# Footing above an acid-absorbing substrate

**Premises.** A chemically amplified resist occupies $0<z<L$, with the substrate at $z=0$. Exposure leaves an acid concentration $h_0$, uniform in depth, and a bake runs from time 0 to $t$. Four assumptions hold throughout.

- The acid diffuses with constant diffusivity $D$ and is not consumed inside the film: $\partial_t h=D\nabla^2h$.
- The substrate is a perfect sink, $h=0$ at $z=0$. No acid crosses the top surface, $\partial_z h=0$ at $z=L$.
- The protected fraction $m$ of the polymer starts at 1 and obeys $\partial_t m=-khm$, with constant $k$.
- The developer is of positive tone: it removes all material with $m<m_c$ that it can reach from the top.

"Thick film" means the limit $L\to\infty$. The diffusion length and the scaled height are

$$\ell=2\sqrt{Dt},\qquad \eta=\frac{z}{\ell}.$$

In Problems 1 to 5 the acid is also uniform along the film.

## 1. Why the acid must be integrated over the bake

**Problem.** Express the development condition in terms of the acid, and find $h(z,t)$ in a thick film.

**Solution.** At a fixed point the rate law integrates to $m=e^{-kA}$. The condition $m<m_c$ therefore reads

$$A(z,t)\equiv\int_0^t h(z,s)\,ds>A_c,\qquad A_c=\frac{1}{k}\ln\frac{1}{m_c}. \tag{1}$$

The thick film has no length of its own, so try $h=h_0f(\eta)$. With $\partial_t\eta=-\eta/2t$ and $D/\ell^2=1/4t$, the diffusion equation becomes $f''+2\eta f'=0$, whence $f'\propto e^{-\eta^2}$. The sink requires $f(0)=0$ and the initial state requires $f(\infty)=1$. Thus

$$h=h_0\operatorname{erf}\eta. \tag{2}$$

At a fixed height $\eta$ decreases during the bake, and so does $h$. Hence $A>t\,h(z,t)$: the final acid profile, multiplied by the bake time, underestimates the deprotection.

## 2. Where the factor 4 comes from

**Problem.** Carry out the time integral of (2). Use the repeated integrals

$$\operatorname{ierfc}\xi=\int_\xi^\infty\operatorname{erfc}v\,dv,\qquad \mathrm{i}^2\mathrm{erfc}\,\xi=\int_\xi^\infty\operatorname{ierfc}v\,dv .$$

**Solution.** Integration by parts gives $\operatorname{ierfc}\xi=e^{-\xi^2}/\sqrt\pi-\xi\operatorname{erfc}\xi$. A second integration gives

$$G(\xi)\equiv4\,\mathrm{i}^2\mathrm{erfc}\,\xi=(1+2\xi^2)\operatorname{erfc}\xi-\frac{2\xi}{\sqrt\pi}\,e^{-\xi^2}.$$

By construction $G'=-4\operatorname{ierfc}\xi$ and $G''=4\operatorname{erfc}\xi$, and the explicit form shows $G(0)=1$. Now differentiate $tG(\eta)$ at fixed $z$:

$$\partial_t\,[\,tG(\eta)\,]=G-\tfrac12\eta\,G'=G+2\eta\operatorname{ierfc}\eta=\operatorname{erfc}\eta. \tag{3}$$

In the last step the Gaussian terms cancel, as do the terms in $\eta^2\operatorname{erfc}\eta$. Since $tG$ vanishes at $t=0$, it is the time integral of $\operatorname{erfc}\eta$. With $\operatorname{erf}=1-\operatorname{erfc}$,

$$\boxed{A=h_0t\,F(\eta),\qquad F(\eta)=1-4\,\mathrm{i}^2\mathrm{erfc}\!\left(\frac{z}{2\sqrt{Dt}}\right)} \tag{4}$$

Because $\mathrm{i}^2\mathrm{erfc}\,0=1/4$, the factor 4 makes $A$ vanish on the substrate, as the sink demands. Far above the substrate $A$ tends to $h_0t$, its value without a sink.

## 3. Why a longer bake lowers the foot

**Problem.** Define the foot height $z_f$ as the height of the contour $A=A_c$. Find it for the thick film, and determine how it changes with $t$.

**Solution.** Introduce the threshold ratio $r=A_c/(h_0t)$. Since $F'=4\operatorname{ierfc}\eta>0$, the function $F$ rises monotonically from 0 toward 1. For $r\ge1$ nothing develops. For $0<r<1$ there is one root:

$$F(\eta_f)=r,\qquad z_f=2\sqrt{Dt}\;\eta_f. \tag{5}$$

Everything above $z_f$ dissolves, and a layer of thickness $z_f$ remains. At fixed $r$ this thickness is proportional to $\ell$.

At fixed exposure, however, $r$ falls as $1/t$. Differentiating $A(z_f,t)=A_c$ and using $\partial_tA=h$ gives

$$\frac{dz_f}{dt}=-\frac{h}{\partial_zA}<0 .$$

The foot thus shrinks while the acid-depleted zone grows. To find how fast, note that $F''=-4\operatorname{erfc}\eta<0$, so $F$ lies below its tangent at the origin, $4\eta/\sqrt\pi$. Therefore

$$z_f\ge\frac{\sqrt\pi}{4}\,r\ell=\frac{A_c}{2h_0}\sqrt{\frac{\pi D}{t}}. \tag{6}$$

As $r\to0$ the root approaches the origin and the ratio of the two sides tends to 1. In the thick film the foot is positive after every finite bake and decays as $t^{-1/2}$ at long times.

## 4. What "thick" has to mean

**Problem.** Solve for finite $L$, and bound the error of (4).

**Solution.** Write $u=h/h_0$. Reflecting the sink alternately in the top surface and in the substrate gives

$$u=\operatorname{erf}\frac z\ell-\sum_{n=1}^\infty(-1)^{n-1}\left[\operatorname{erfc}\frac{2nL-z}{\ell}-\operatorname{erfc}\frac{2nL+z}{\ell}\right].$$

Each term solves the diffusion equation. Each bracket vanishes at $z=0$, and also as $t\to0$. At $z=L$ the slope of the first term is $g_1$, where $g_j=2e^{-j^2L^2/\ell^2}/(\sqrt\pi\,\ell)$, and the slope of the $n$th bracket is $g_{2n-1}+g_{2n+1}$. The alternating sum of these slopes telescopes to $g_1$, so no acid crosses the top.

Equation (3) holds with any fixed positive distance in place of $z$. Integrating term by term gives $A=h_0tF_L(z)$, with

$$F_L=F(\eta)-\sum_{n=1}^\infty(-1)^{n-1}d_n,\qquad d_n=G\!\left(\frac{2nL-z}{\ell}\right)-G\!\left(\frac{2nL+z}{\ell}\right). \tag{7}$$

Each $d_n$ is the integral of the positive, decreasing function $4\operatorname{ierfc}$ over an interval of width $2z/\ell$ centred on $2nL/\ell$. The $d_n$ therefore decrease to zero, and the alternating-series bound gives

$$0\le F-F_L\le d_1 . \tag{8}$$

The slope $\partial_zu$ also obeys the diffusion equation. It is non-negative at the substrate and zero both at the top and, inside the film, initially. By the maximum principle $u$, and hence $A$, increases with height, so the developer can reach every point that is above threshold.

The finite-film foot height $z_L$ solves $F_L(z_L)=r$, and (8) implies $z_L\ge z_f$. The bound $d_1$ is governed by $(2L-z)/\ell$, the distance to the first image in diffusion lengths, and it increases with $z$. Whether a film counts as thick thus depends on the height at which $A$ is needed.

## 5. Why a finite film keeps its foot

**Problem.** Find the limit of the foot height for a long bake at fixed $L$.

**Solution.** The modes that satisfy both boundary conditions are $\sin\kappa_nz$, with $\kappa_n=(2n+1)\pi/2L$. Expanding the initial state $u=1$ gives

$$u=\sum_{n=0}^\infty b_n\sin(\kappa_nz)\,e^{-D\kappa_n^2t},\qquad b_n=\frac2L\int_0^L\sin\kappa_nz\,dz=\frac{4}{(2n+1)\pi}.$$

Hence $h\to0$ as $t\to\infty$. Integrating the diffusion equation over the bake gives $D\,\partial_z^2A=h-h_0$, which in this limit becomes $D\,\partial_z^2A_\infty=-h_0$. With $A_\infty=0$ at the substrate and zero slope at the top,

$$A_\infty=\frac{h_0\,z(2L-z)}{2D}.$$

The acid absorbed per unit area is then $D\,\partial_zA_\infty|_{z=0}=h_0L$, the whole initial supply. Subtracting from $A_\infty$ the integral of $h$ from $t$ to infinity gives a second form of (7):

$$F_L=\frac{z(2L-z)}{2Dt}-\sum_{n=0}^\infty b_n\sin(\kappa_nz)\,\frac{e^{-D\kappa_n^2t}}{D\kappa_n^2t}. \tag{9}$$

Setting $A_\infty=A_c$ and taking the root inside the film gives

$$z_\infty=L-\sqrt{L^2-L_c^2},\qquad L_c=\sqrt{\frac{2DA_c}{h_0}} . \tag{10}$$

For $L>L_c$ the foot descends toward the positive height $z_\infty$, in place of the thick-film decay to zero. For $L\le L_c$ even the top surface stays below threshold after any finite bake, and nothing develops.

## 6. How a flat layer becomes a foot

**Problem.** Let a line pattern of pitch $p$ produce the initial acid $\tfrac12h_0(1+\cos qx)$, with $q=2\pi/p$ and the trench centred on $x=0$. Find the developed sidewall.

**Solution.** The boundary conditions do not depend on $x$, so the solution is a product of a lateral and a vertical solution:

$$h=\tfrac12h_0\left[1+e^{-Dq^2t}\cos qx\right]u(z,t).$$

The modulation decays during the bake, so it has to stay inside the time integral:

$$A=\tfrac12h_0t\,[F_L+P_L\cos qx],\qquad P_L=\frac1t\int_0^te^{-Dq^2s}\,u(z,s)\,ds. \tag{11}$$

Proceed as in Problem 5. Extended to infinite time, the integral in (11) is a function $W(z)$ that obeys $D(W''-q^2W)=-1$, with $W(0)=0$ and $W'(L)=0$. Solving for $W$ and subtracting the part beyond $t$ gives

$$P_L=\frac{1}{Dq^2t}\left[1-\frac{\cosh q(L-z)}{\cosh qL}\right]-\sum_{n=0}^\infty b_n\sin(\kappa_nz)\,\frac{e^{-D(\kappa_n^2+q^2)t}}{D(\kappa_n^2+q^2)t}.$$

The contour $A=A_c$ places the trench edge at

$$x_e(z)=\frac1q\arccos\frac{2r-F_L}{P_L}, \tag{12}$$

wherever the argument lies between $-1$ and 1. The trench bottom $z_0$ is the height at which the argument equals 1, so $F_L+P_L=2r$ there. Since $P_L<F_L$, it lies above the foot height $z_L$ of the uniform exposure.

Above $z_0$ the trench widens with height, because $A$ increases with $z$ at each $x$. The line therefore spreads toward its base, and this flare is the foot.

Without a sink $u=1$, so $F_L$ is replaced by 1 and $P_L$ by $(1-e^{-Dq^2t})/(Dq^2t)$. Equation (12) then gives a vertical wall at a position $x_0$. The difference $\Delta(z)=x_0-x_e(z)$ measures how far the sink pushes the line into the trench.

## 7. An EUV resist on spin-on glass

**Problem.** Model a resist exposed with extreme ultraviolet (EUV) light on spin-on glass by the premises above, with the glass assumed to be a perfect sink. Take the assumed parameters $D$ = 2 nm²/s, $h_0$ = 0.1 nm⁻³, $k$ = 0.25 nm³/s and $m_c$ = 0.5; all results are those of this model. The bake lasts 60 s.

(a) Find the foot height under uniform exposure for several film thicknesses.

(b) For a film of 20 nm, extend the bake to 600 s.

(c) For that film and the original bake, find the sidewall at a pitch of 64 nm.

**Solution.** (a) The parameters give $\ell$ = 21.9 nm and $r$ = 0.462. Equation (5) yields $\eta_f$ = 0.258, so the thick-film foot height is $z_f$ = 5.65 nm. Equations (7), (8) and (10) give the finite-film values.

| $L$ (nm) | $L/\ell$ | bound $d_1$ at $z_f$ | $z_L$ (nm) | $z_\infty$ (nm) |
|---|---|---|---|---|
| 40 | 1.83 | 1.14 × 10⁻⁷ | 5.65 | 1.41 |
| 20 | 0.913 | 0.00548 | 5.74 | 3.00 |
| 15 | 0.685 | 0.0334 | 6.28 | 4.32 |
| 12 | 0.548 | 0.0843 | 7.91 | 6.25 |

The foot rises as the film is thinned. It exceeds the thick-film value by 1.6 percent at $L$ = 20 nm and by 40 percent at $L$ = 12 nm. A film no thicker than $L_c$ = 10.5 nm does not develop at this exposure, however long the bake.

(b) The longer bake makes $\ell$ = 69.3 nm, larger than the film thickness. Equation (5) predicts a foot of 1.45 nm. The finite-film series (9) gives 3.00 nm, within 1 percent of the limit $z_\infty$. The thick-film prediction lies below $z_\infty$, so no bake time attains it in this film.

The foot height $z_L$ of films with $L$ = 12, 20 and 40 nm is compared with the thick-film value $z_f$ as the bake time varies, with $D$, $h_0$, $k$ and $m_c$ held fixed. The thick-film foot keeps falling, as $t^{-1/2}$ at long times, whereas the finite films level off at $z_\infty$ = 6.25, 3.00 and 1.41 nm, respectively. The thicker the film, the longer its foot follows the thick-film curve.

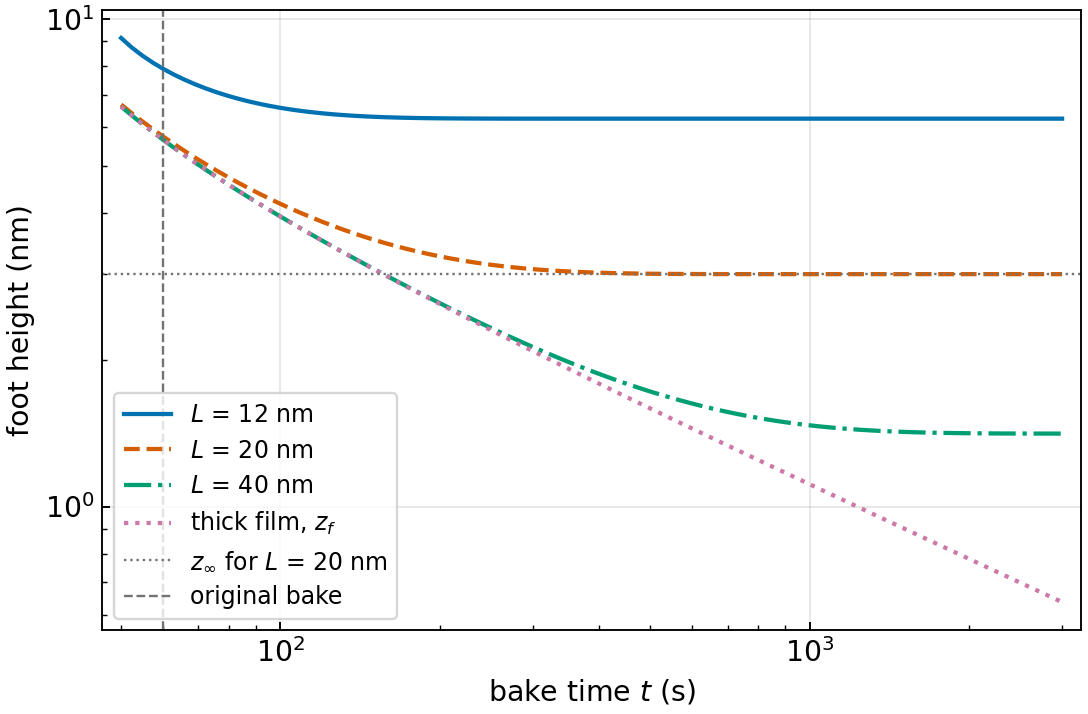

(c) Here $Dq^2t$ = 1.16, and the sink-free edge is at $x_0$ = 17.3 nm. The trench bottom lies at $z_0$ = 7.46 nm. The table compares (12) with its thick-film version, in which $F$ replaces $F_L$ and the integral (11) is evaluated with $u$ from (2).

| $z$ (nm) | $x_e$, finite film (nm) | $x_e$, thick film (nm) | $\Delta$, finite film (nm) |
|---|---|---|---|
| 8 | 4.84 | 5.51 | 12.5 |
| 10 | 9.57 | 10.1 | 7.74 |
| 15 | 13.6 | 14.3 | 3.75 |
| 20 | 14.5 | 16.0 | 2.82 |

The flare extends through the whole film. At the top surface the line still protrudes by 2.82 nm, which is 2.1 times the thick-film value of 1.33 nm. For this film and bake, the thick-film model gives the uniform-exposure foot height to within 2 percent, yet it accounts for less than half of the edge displacement at the top of the line.